# Response of the $4f^{11}$ quartets from Racah's group chain

## Model and question

The Er³⁺ ion is modelled by eleven electrons in one shell with $l=3$ and a common radial function. The Hamiltonian is the Coulomb repulsion within this shell, without spin–orbit coupling or configuration mixing. Its Slater integrals are assumed to be $F^{(2)}$ = 12 eV, $F^{(4)}$ = 8 eV and $F^{(6)}$ = 6 eV, so the energies below are those of the model. We follow two intervals between terms of spin $S=3/2$:

$$\Delta_{FI}=E({}^4F)-E({}^4I),\qquad \Delta_{SF}=E({}^4S)-E({}^4F).$$

**Question.** What are the sign and size of the response when

1. one Slater integral is raised;
2. a scalar interaction of rank 3 or 5 is added;
3. a one-electron field of rank 3 or 5 is applied;
4. the number of electrons changes by one;
5. the orbital angular momentum is raised from 3 to 4?

## The commutator of double tensors

With Condon–Shortley phases and $[k]=2k+1$, define the one-electron matrices

$$\langle lm|v^k_q|lm'\rangle=\sqrt{\frac{[k]}{[l]}}\,\langle lm'\,kq|lm\rangle,\qquad k=0,\dots,2l.$$

The spin matrices $t^\kappa_\pi$, with $\kappa=0,1$, are defined in the same way with $\tfrac12$ in place of $l$. The orthogonality of the Clebsch–Gordan coefficients makes each set orthonormal under the product $\mathrm{tr}(A^\dagger B)$. With $\alpha,\beta$ running over the $4l+2$ spin orbitals, the double tensors are

$$W^{(\kappa k)}_{\pi q}=\sum_{\alpha\beta}\langle\alpha|t^\kappa_\pi\otimes v^k_q|\beta\rangle\,a^\dagger_\alpha a_\beta .$$

The fermion anticommutation rules give $[a^\dagger_\alpha a_\beta,a^\dagger_\gamma a_\delta]=\delta_{\beta\gamma}a^\dagger_\alpha a_\delta-\delta_{\alpha\delta}a^\dagger_\gamma a_\beta$. The $W$ therefore obey the commutation relations of their one-electron matrices, for any number of electrons. The recoupling formula for a product of tensor operators reads

$$v^{k_1}_{q_1}v^{k_2}_{q_2}=\sum_{kq}(-1)^{2l+k}\sqrt{[k_1][k_2]}\begin{Bmatrix}k_1&k_2&k\\ l&l&l\end{Bmatrix}\langle k_1q_1\,k_2q_2|kq\rangle\,v^k_q ,$$

and likewise for spin. Reversing the order of the factors multiplies each Clebsch–Gordan coefficient by $(-1)^{k_1+k_2-k}$, or by its spin counterpart. With $\sigma=\kappa_1+\kappa_2+\kappa+k_1+k_2+k$ and integer $l$,

$$\begin{aligned}\big[W^{(\kappa_1k_1)}_{\pi_1q_1},W^{(\kappa_2k_2)}_{\pi_2q_2}\big]=\sum_{\kappa\pi kq}&(-1)^{1+\kappa+k}\big[1-(-1)^\sigma\big]\sqrt{[\kappa_1][\kappa_2][k_1][k_2]}\\ &\times\begin{Bmatrix}\kappa_1&\kappa_2&\kappa\\ \tfrac12&\tfrac12&\tfrac12\end{Bmatrix}\begin{Bmatrix}k_1&k_2&k\\ l&l&l\end{Bmatrix}\\ &\times\langle\kappa_1\pi_1\,\kappa_2\pi_2|\kappa\pi\rangle\langle k_1q_1\,k_2q_2|kq\rangle\,W^{(\kappa k)}_{\pi q}.\end{aligned}\tag{1}$$

## The closed sets

A set is said to close on a group when its anti-Hermitian combinations form the Lie algebra of that group. The $(4l+2)^2$ matrices $t\otimes v$ span all one-electron operators, so the full set closes on $U(4l+2)$. The spin-independent operators $V^k_q=\sqrt2\,W^{(0k)}_{0q}$, whose orbital matrices are $v^k_q$, close on $U(2l+1)$.

A nonzero term in Eq. (1) needs odd $\sigma$. Two tensors with odd $\kappa+k$ thus produce tensors with odd $\kappa+k$, and two $V^k$ of odd rank produce odd ranks. To identify these subalgebras, put $J_{mm'}=(-1)^{l-m}\delta_{m,-m'}$. The symmetry of the Clebsch–Gordan coefficients gives

$$(v^k_q)^{T}J=(-1)^kJ\,v^k_q .\tag{2}$$

The $l(2l+1)$ tensors of odd rank preserve the symmetric form $J$ and close on $SO(2l+1)$. The spin analogue $J_s$ is antisymmetric, so the tensors with odd $\kappa+k$ preserve the antisymmetric form $J_s\otimes J$. Their number is

$$l(2l+1)+3(l+1)(2l+1)=(2l+1)(4l+3),$$

the dimension of $Sp(4l+2)$, on which they close. For $l=3$, $U(14)$ has 196 generators, $Sp(14)$ has 105, $U(7)$ has 49 and $SO(7)$ has 21.

Now keep the ranks 1 and 5. Since $V^1$ is proportional to $\mathbf L$, commutation with it preserves rank. The remaining commutator is

$$[V^5_{q_1},V^5_{q_2}]=\sum_{k\ \mathrm{odd}}c_k\,\langle5q_1\,5q_2|kq\rangle\,V^k_q,\qquad c_k=-22\begin{Bmatrix}5&5&k\\ l&l&l\end{Bmatrix},\tag{3}$$

with $q=q_1+q_2$. For $k=3$ and integer $l\ge3$, Racah's sum for the $6j$ symbol equals $60A_lB(2l)$, where

$$A_l=\sqrt{\frac{7!\,(2l-3)!}{14!\,(2l+4)!}},$$

$$\begin{aligned}B(p)={}&(p+7)(p+8)(p+9)-15(p+7)(p+8)(p-5)\\ &+15(p+7)(p-5)(p-6)-(p-5)(p-6)(p-7).\end{aligned}$$

The cubic terms cancel, and the remainder factorises:

$$\begin{Bmatrix}5&5&3\\ l&l&l\end{Bmatrix}=-8!\,A_l\,(l-3)(l+4).\tag{4}$$

At $l=3$ this vanishes, and $k\le2l$ excludes ranks 7 and 9. The $3+11=14$ operators $V^1_q$ and $V^5_q$ therefore close. Their algebra contains no scalar and hence has no centre. Its elements that commute with $L_z$ are spanned by $V^1_0$ and $V^5_0$, so it has rank two. The compact semisimple algebra of rank two and dimension 14 is $G_2$. With $SU(2)$ generated by the spin, the chains are

$$U(14)\supset Sp(14)\supset SU(2)\times SO(7),\qquad U(7)\supset SO(7)\supset G_2\supset SO(3).$$

## Labels and energies of the quartets

Define the non-negative scalars $Q_k=\sum_q(V^k_q)^\dagger V^k_q$, which equal $[k]/7$ for one $f$ electron. Because the $v^k_q$ are orthonormal, the sum of $Q_k$ over the ranks of a subalgebra is its Casimir operator. Label the representations of $SO(7)$ by $(w_1w_2w_3)$ and those of $G_2$ by $(u_1u_2)$, one electron being $(100)$ and $(10)$. The highest-weight formula for Casimir eigenvalues, normalised on one electron, gives

$$\begin{aligned}Q_1&=\tfrac1{28}L(L+1),\\ Q_1+Q_5&=\tfrac13g,\qquad g=u_1^2+u_1u_2+u_2^2+5u_1+4u_2,\\ Q_1+Q_3+Q_5&=\tfrac12\big[w_1(w_1+5)+w_2(w_2+3)+w_3(w_3+1)\big].\end{aligned}\tag{5}$$

For $N\ge7$ electrons, the states of maximal spin with $M_S=S$ have a full spin-up subshell and $n=N-7$ spin-down electrons. The full subshell is spherical. It adds a constant to the Coulomb energy and contributes nothing to the $V^k$ with $k>0$. Exchanging creation and annihilation operators in the spin-down subshell turns a traceless matrix $v$ into $-v^T$, which for odd $k$ is equivalent to $v$ by Eq. (2). Thus $n$ and $7-n$ electrons carry the same labels.

The quartets of $4f^{11}$ have $n=4$, equivalent to $n=3$. Their 35 orbital states form the representation $(111)$, and counting $M_L$ values gives the terms $S,D,F,G,I$. The representations of $G_2$ of dimension up to 35 are the singlet $(00)$, the vector $(10)$ with $L=3$, the adjoint $(11)$ with $L=1,5$, and the traceless symmetric square $(20)$ with $L=2,4,6$. The $L$ content therefore fixes $(111)\to(00)+(10)+(20)$.

Two spin-down electrons have $L=1,3,5$. Their Coulomb energies are

$$\varepsilon_L=(-1)^L\,49\sum_{k=0,2,4,6}\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}^2\begin{Bmatrix}3&3&L\\3&3&k\end{Bmatrix}F^{(k)}.$$

Inserting the symbols gives

$$\varepsilon_1-\varepsilon_3=33E^{(3)},\qquad\varepsilon_5-\varepsilon_3=-9E^{(3)},\tag{6}$$

$$E^{(3)}=\frac13\left[\frac{5}{15^2}F^{(2)}+\frac{6}{33^2}F^{(4)}-91\left(\frac{5}{429}\right)^2F^{(6)}\right].\tag{7}$$

Consider the operator $X=9Q_5-33Q_1=3g-\tfrac32L(L+1)$. It vanishes for one electron, so it is a pure two-body operator. The pair terms $P$ and $H$ belong to $(11)$ with $g=12$, and $F$ belongs to $(10)$ with $g=6$. Hence $X=33,0,-9$ for $L=1,3,5$, which reproduces Eq. (6). A two-body operator is fixed by its pair matrix elements, so for every $n$

$$E=E_0+E^{(3)}X,\qquad X=3g-\tfrac32L(L+1),\tag{8}$$

where $E_0$ is common to all terms of maximal spin at given $N$. The assumed integrals give $E^{(3)}$ = 78.9 meV and the following values.

| Term | $(u_1u_2)$ | $g$ | $X$ | $Q_3$ | $Q_5$ | $E-E_0$ (eV) |
|---|---|---|---|---|---|---|
| ${}^4D$ | (20) | 14 | 33 | 4/3 | 4.45 | 2.60 |
| ${}^4G$ | (20) | 14 | 12 | 4/3 | 3.95 | 0.946 |
| ${}^4S$ | (00) | 0 | 0 | 6 | 0 | 0 |
| ${}^4F$ | (10) | 6 | 0 | 4 | 1.57 | 0 |
| ${}^4I$ | (20) | 14 | −21 | 4/3 | 3.17 | −1.66 |

The starting intervals are $\Delta_{FI}=21E^{(3)}$ = 1.66 eV and $\Delta_{SF}=0$.

## Change 1: one Slater integral is raised

**Reasoning.** The values of $X$ are fixed by the labels, so a Slater integral can stretch or compress the quartet pattern but cannot alter its proportions. In particular, $\Delta_{SF}$ stays zero. By the signs in Eq. (7), raising $F^{(2)}$ or $F^{(4)}$ widens $\Delta_{FI}$, whereas raising $F^{(6)}$ narrows it.

**Calculation.** Equation (8) gives $\delta\Delta_{FI}=21\,\delta E^{(3)}$. For an increase of 5 %:

| Integral raised | $\delta E^{(3)}$ (meV) | $\delta\Delta_{FI}$ (meV) |
|---|---|---|
| $F^{(2)}$ | 4.44 | 93.3 |
| $F^{(4)}$ | 0.735 | 15.4 |
| $F^{(6)}$ | −1.24 | −26.0 |
| all three | 3.94 | 82.8 |

The last row describes a contraction of the radial function, $R(r)\to\lambda^{3/2}R(\lambda r)$, with $\lambda-1$ = 5 %. This multiplies every $F^{(k)}$ by $\lambda$, because the Coulomb interaction is homogeneous of degree $-1$ in the coordinates.

## Change 2: a scalar interaction of odd rank is added

**Reasoning.** Add $\eta Q_3$ or $\eta Q_5$ with $\eta>0$. Both are non-negative, so no level moves down. By Eq. (5), within $(111)$,

$$Q_3=6-\tfrac13g,\qquad Q_5=\tfrac13g-\tfrac1{28}L(L+1).$$

The rank-3 interaction raises a term the more, the smaller its $g$. It lifts ${}^4S$ above ${}^4F$, widens $\Delta_{FI}$, and moves ${}^4D$, ${}^4G$ and ${}^4I$ rigidly together.

The rank-5 interaction is built from generators of $G_2$, which annihilate the singlet. It leaves ${}^4S$ in place and lifts ${}^4F$, so $\Delta_{SF}$ becomes negative. From ${}^4F$ to ${}^4I$ the term in $g$ gains $8/3$ while the term in $L$ takes away $15/14$, so $\Delta_{FI}$ shrinks.

**Calculation.** Both operators are diagonal in the five terms, and the shifts are linear in $\eta$ at any strength. With an assumed $\eta$ = 20 meV:

| Added term | $\delta\Delta_{SF}$ | in meV | $\delta\Delta_{FI}$ | in meV |
|---|---|---|---|---|
| $\eta Q_3$ | $2\eta$ | 40 | $\tfrac83\eta$ | 53.3 |
| $\eta Q_5$ | $-\tfrac{11}{7}\eta$ | −31.4 | $-\left(\tfrac83-\tfrac{15}{14}\right)\eta$ | −31.9 |

## Change 3: a one-electron field of odd rank is applied

**Reasoning.** Add $bV^5_0$ or $bV^3_0$ with real $b$. Both conserve $M_L$, so consider the degenerate states ${}^4S$ and ${}^4F$ with $M_L=0$. The rank-5 field annihilates the $G_2$ singlet, which stays an unshifted eigenstate for every $b$. The rank-3 field is a generator of $SO(7)$ outside $G_2$. It preserves the label $(111)$ but can connect $(00)$ with $(10)$. Since these levels are degenerate, they should move apart linearly in $|b|$.

**Calculation.** The vector $V^3_0|{}^4S\rangle$ has $L=3$ and $M_L=0$, so it is proportional to $|{}^4F,0\rangle$. By rotational invariance the seven vectors $V^3_q|{}^4S\rangle$ have equal norms, and their squared norms add up to $Q_3=6$. Therefore

$$\big|\langle{}^4F,0|V^3_0|{}^4S\rangle\big|^2=\tfrac67 .$$

The diagonal elements vanish because $\langle L0\,30|L0\rangle=0$. To first order in $b$ the two levels shift by

$$\delta E=\pm\sqrt{\tfrac67}\;|b| .$$

For an assumed $b$ = 10 meV their separation is 18.52 meV. Diagonalising the Coulomb interaction and the field together in all five states with $M_L=0$ gives 18.52 meV.

The two levels that grow out of ${}^4S$ and ${}^4F$ follow the lines $\pm\sqrt{6/7}\,b$ at small fields and bend inside them only when $b$ becomes comparable with the distance to the other terms, the nearest being ${}^4G$ at 946 meV. The figure compares these first-order lines with the two eigenvalues from the diagonalisation in all five states with $M_L=0$, as the field $bV^3_0$ is raised at fixed $E^{(3)}$ = 78.9 meV.

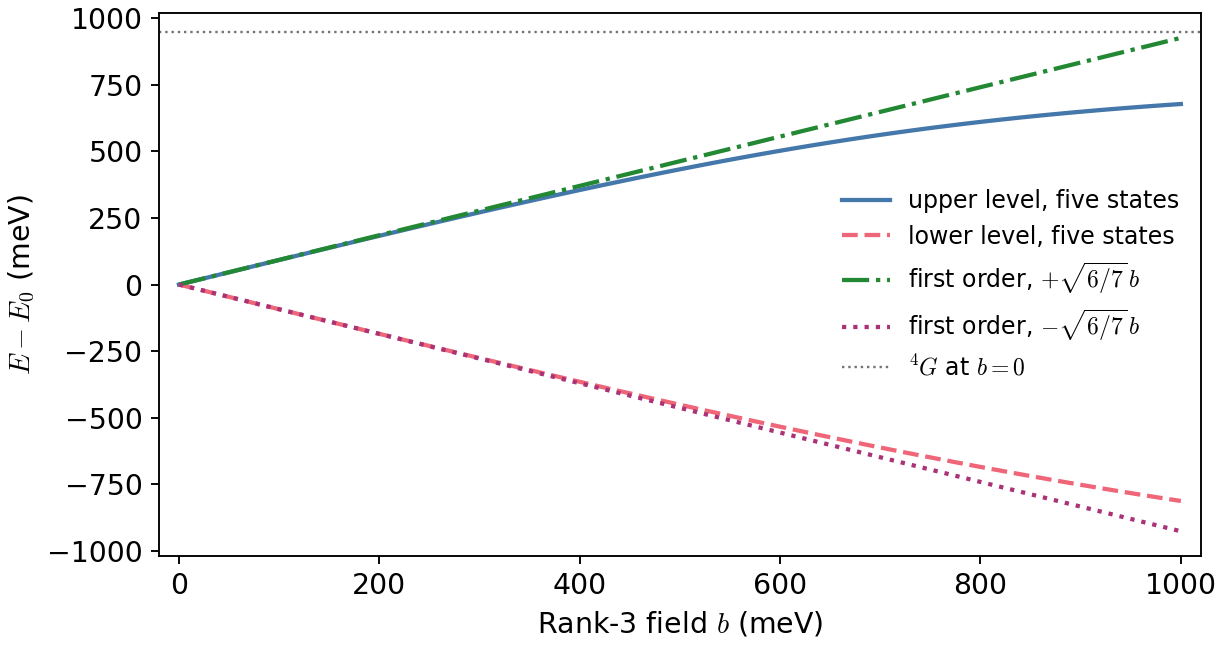

## Change 4: one electron is removed or added

**Reasoning.** Keep the Slater integrals fixed, and follow the height of the $F$ term above the lowest term of maximal spin. Removing an electron takes $n=4$ to $n=3$. These have the same labels, so by Eq. (8) the height does not change. Adding an electron gives $n=5$, equivalent to $n=2$. The spectrum is then the pair spectrum of Eq. (6), whose lowest term lies closer to $F$, so the height falls.

**Calculation.** The quintets of $4f^{10}$ repeat the values of $X$ in the table, and $E({}^5F)-E({}^5I)$ = 1.66 eV. The triplets of $4f^{12}$ belong to $(110)$, which splits into $(10)+(11)$. Their lowest term is ${}^3H$, with $X=-9$, and

$$E({}^3F)-E({}^3H)=9E^{(3)}.$$

This is 0.710 eV, a change of $-12E^{(3)}$ = −0.946 eV.

## Change 5: the shell has $l=4$

**Reasoning.** The unitary, symplectic and orthogonal groups follow from completeness and from the parity of $\sigma$. They persist as $U(18)$, $Sp(18)$, $U(9)$ and $SO(9)$. The closure on $G_2$ rests instead on the factor $l-3$ in Eq. (4). At $l=4$ that symbol is negative, so $c_3$ in Eq. (3) rises from zero to a positive value. The condition $k\le2l$ now admits rank 7 as well.

**Calculation.** Equations (3) and (4) give $c_3$ = 0.854, and Eq. (3) gives $c_7$ = −0.732. To measure the failure of closure, sum the squared norms of the one-electron commutators over $q_1$ and $q_2$. Orthonormality reduces this sum to $\sum_k[k]c_k^2$, and the fraction lying outside ranks 1 and 5 is

$$\phi=\frac{7c_3^2+15c_7^2}{3c_1^2+7c_3^2+11c_5^2+15c_7^2}.$$

It rises from zero in the $f$ shell to 69.4 % at $l=4$. Since $c_3$ and $c_7$ are both nonzero, ranks 1 and 5 generate all 36 operators of $SO(9)$. They define no group between $SO(9)$ and $SO(3)$, and so supply no counterpart of the label $(u_1u_2)$.